**Premises and notation.** A model transistor is stressed at constant gate voltage and temperature for a time $t_s$. The stress is then removed, and the threshold voltage is read after a delay $t_M>0$. Shifts are counted as positive magnitudes. Each stress time has its own fresh, identical device, so no reading disturbs a later one. With a reference time $t_0$, the recoverable shift at zero delay and the shift at the reading are

$$S_0(t_s)=A\left(\frac{t_s}{t_0}\right)^n,\qquad S_M(t_s,t_M)=\frac{S_0(t_s)}{1+B\xi^\beta},\qquad \xi=\frac{t_M}{t_s},$$

where $A,B,n,\beta>0$ do not depend on $t_s$ or $t_M$. The abbreviation $u=B\xi^\beta$ is used throughout, and $\ln$ is the natural logarithm. Until comment 5 there is no permanent shift.

### Comment 1, at "fixed delay"

**Problem.** The local exponent is the slope of $\ln S_M$ against $\ln t_s$. Find it when the ratio $\xi$ is the same for all readings. Then find how $u$ changes with $t_s$ when the delay $t_M$ is the same for all readings.

**Solution.** At constant $\xi$ the denominator $1+B\xi^\beta$ is a constant factor. It shifts the line in the log-log plot and leaves its slope alone:

$$\left.\frac{\partial\ln S_M}{\partial\ln t_s}\right|_{\xi}=n .$$

A delay that grows in proportion to the stress time therefore lowers every reading by the same factor and causes no exponent error.

At constant $t_M$ we have $\ln\xi=\ln t_M-\ln t_s$, so

$$\frac{d\ln\xi}{d\ln t_s}=-1,\qquad \frac{du}{d\ln t_s}=\beta u\,\frac{d\ln\xi}{d\ln t_s}=-\beta u .$$

The relative delay shrinks as the stress time grows, and $u$ shrinks with it.

### Comment 2, at "measured local exponent"

**Problem.** Derive the exponent $n_{\rm app}$ measured at fixed $t_M$, and express its error through the fraction of the shift that is lost before the reading.

**Solution.** The logarithm of the measured shift is

$$\ln S_M=\ln A+n\ln\frac{t_s}{t_0}-\ln(1+u).$$

Its last term has the derivative

$$-\frac{1}{1+u}\,\frac{du}{d\ln t_s}=+\frac{\beta u}{1+u}.$$

Two minus signs meet here: one from the denominator of $S_M$, the other from $\xi\propto1/t_s$. Hence

$$\boxed{\,n_{\rm app}=n+\beta\,\frac{B\xi^\beta}{1+B\xi^\beta}\,}$$

The fraction lost during the delay is

$$f=1-\frac{S_M}{S_0}=1-\frac1{1+u}=\frac{u}{1+u},$$

so the result reads $n_{\rm app}-n=\beta f$. The exponent error is the lost fraction times the relaxation exponent $\beta$. Short stresses lose the larger fraction, which tilts the measured curve upward.

### Comment 3, at "between $n$ and $n+\beta$"

**Problem.** Decide whether the two bounds are reached, and whether $S_M$ can follow a power law over some interval of stress time.

**Solution.** For $t_M>0$ and finite $t_s>0$, $u$ is positive and finite. Then $0<f<1$, and both bounds are strict:

$$n<n_{\rm app}<n+\beta .$$

They are limits. For $\xi\to0$, $u\to0$ and $n_{\rm app}\to n$. For $\xi\to\infty$, the 1 in the denominator drops out against $u$, and

$$S_M\to\frac{A}{B}\left(\frac{t_s}{t_0}\right)^n\left(\frac{t_s}{t_M}\right)^\beta ,$$

which shows the exponent $n+\beta$ directly. The midpoint $n+\beta/2$ belongs to $u=1$, that is, to $\xi=B^{-1/\beta}$.

With $df/du=1/(1+u)^2$ and comment 1, the slope itself changes as

$$\frac{dn_{\rm app}}{d\ln t_s}=-\frac{\beta^2u}{(1+u)^2}<0 .$$

The log-log curve is concave at every stress time, so $S_M$ at fixed delay is not a power law on any interval.

### Comment 4, at "exponent of the fitted line"

**Problem.** A straight line in the log-log plot is drawn through readings at $t_1<t_2$, both with delay $t_M$. Find its slope $n_{\rm fit}$ and relate it to the local exponent.

**Solution.** Let $u_1$ and $u_2$ be the values of $u$ at $t_1$ and $t_2$. The slope is

$$n_{\rm fit}=\frac{\ln[S_M(t_2)/S_M(t_1)]}{\ln(t_2/t_1)}
=n+\frac{\ln[(1+u_1)/(1+u_2)]}{\ln(t_2/t_1)} .$$

Since $n_{\rm app}$ is the derivative of $\ln S_M$, the same slope is

$$n_{\rm fit}=\frac{1}{\ln(t_2/t_1)}\int_{\ln t_1}^{\ln t_2}n_{\rm app}\,d\ln t_s ,$$

the mean of the local exponent over logarithmic time. Comment 3 showed that $n_{\rm app}$ falls with $t_s$, so

$$n_{\rm app}(t_2)<n_{\rm fit}<n_{\rm app}(t_1).$$

### Comment 5, at "recoverable"

**Problem.** Add a permanent shift $P=C(t_s/t_0)^m$ with $C>0$ and $m\ge0$, which does not relax. Does the delay still raise the exponent of the total shift?

**Solution.** The exponent of a sum is the mean of the exponents of its parts, weighted with their sizes. Let $p=P/S_0$. The recoverable part has the weight $w_0=1/(1+p)$ without delay and $w=(1-f)/(1-f+p)$ with delay. The change of the total exponent is

$$\Delta=\big[w(n+\beta f)+(1-w)m\big]-\big[w_0n+(1-w_0)m\big]=w\beta f+(w_0-w)(m-n).$$

Putting the weights over a common denominator gives

$$w_0-w=\frac{fp}{(1+p)(1-f+p)},$$

and therefore

$$\Delta=\frac{f}{1-f+p}\left[\beta(1-f)+\frac{p\,(m-n)}{1+p}\right].$$

For $m\ge n$ the bracket is positive, and the delay raises the exponent. For $m<n$ the sign can turn. With a constant permanent part ($m=0$), $p=1$ and $f=1/2$, the bracket equals $(\beta-n)/2$, which is negative when $n>\beta$. The bounds of comment 3 thus belong to the recoverable shift by itself. For $p\to0$, $\Delta$ returns to $\beta f$.

### Comment 6, at the wafer-level test

**Problem.** A wafer-level test switches from stress to reading in 100 ms. The model transistor has the assumed parameters $n=$ 0.15, $B=$ 2, $\beta=$ 0.2 and $A=$ 5 mV at $t_0=$ 1 s, and no permanent shift.

(a) Find the local exponents at stress times of 10 s, 100 s and 1000 s, and the slope of the line through the first and last readings.

(b) Which delay would keep the local exponent error at 10 s down to $\varepsilon=$ 0.01?

(c) The line from (a) is extended to a failure criterion of $S_c=$ 50 mV. Compare the projected lifetime with the time at which the zero-delay shift $S_0$ reaches the criterion.

**Solution.** (a) The formulas of comment 2 give:

| $t_s$ (s) | $\xi$ | $u$ | lost fraction $f$ | $S_M$ (mV) | $n_{\rm app}$ |
|---|---|---|---|---|---|
| 10 | 0.0100 | 0.796 | 0.443 | 3.93 | 0.239 |
| 100 | 0.00100 | 0.502 | 0.334 | 6.64 | 0.217 |
| 1000 | 1.00 × 10⁻⁴ | 0.317 | 0.241 | 10.7 | 0.198 |

With $t_1=$ 10 s and $t_2=$ 1000 s, comment 4 gives $n_{\rm fit}=$ 0.217, against $n=$ 0.15 without delay. The error is 0.0674.

(b) The condition $\beta u/(1+u)\le\varepsilon$ with $0<\varepsilon<\beta$ means $u\le\varepsilon/(\beta-\varepsilon)$. Solving $u=B(t_M/t_s)^\beta$ for the delay yields

$$t_M\le t_s\left[\frac{\varepsilon}{B(\beta-\varepsilon)}\right]^{1/\beta}.$$

At $t_s=$ 10 s the limit is 126 ns, provided that the relaxation law of the premises holds down to this delay. The power $1/\beta$ turns a moderate demand on the exponent into a severe one on the switching time.

(c) The extended line is $S_{\rm line}(t)=S_M(t_2)\,(t/t_2)^{n_{\rm fit}}$. It reaches the criterion at

$$t_{\rm line}=t_2\left[\frac{S_c}{S_M(t_2)}\right]^{1/n_{\rm fit}}=1.20 × 10⁶\ \text{s},$$

whereas the zero-delay shift reaches it at

$$t_{\rm zero}=t_0\left(\frac{S_c}{A}\right)^{1/n}=4.64 × 10⁶\ \text{s}.$$

The projection is too short by a factor of 3.86.

Two errors compete in it. The reading at $t_2$ is too low, which lengthens the projected life; the slope is too steep, which shortens it. Their balance follows from

$$\frac{S_{\rm line}(t)}{S_0(t)}=\frac{(t/t_2)^{\,n_{\rm fit}-n}}{1+u_2},$$

which passes through 1 at

$$t_\times=t_2\,(1+u_2)^{1/(n_{\rm fit}-n)}=5.95 × 10⁴\ \text{s}.$$

The zero-delay shift at this crossing is 26.0 mV. A criterion between $S_0(t_2)$ and this value is reached by the line too late, so the projected life is too long. A criterion above it, such as the 50 mV used here, is reached too early. In this model the same 100 ms delay can thus make a projection optimistic or pessimistic, depending on the criterion.

The projected lifetime $t_{\rm line}$ is compared with the zero-delay lifetime $t_{\rm zero}$ in the figure as the criterion $S_c$ varies, with the delay of 100 ms, the readings at 10 s and 1000 s that define the line, and the parameters $n=$ 0.15, $B=$ 2, $\beta=$ 0.2 and $A=$ 5 mV at $t_0=$ 1 s held fixed. The two curves cross at 26.0 mV: to the left the projected life is too long, to the right it is too short. At the criterion of 50 mV, the projection lies below the zero-delay lifetime by the factor of 3.86 found above.

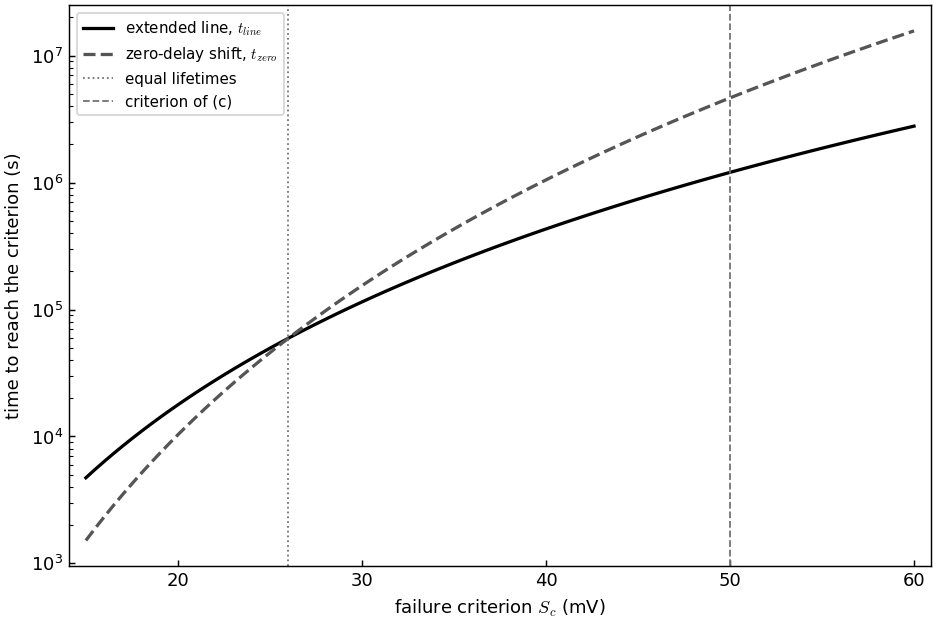

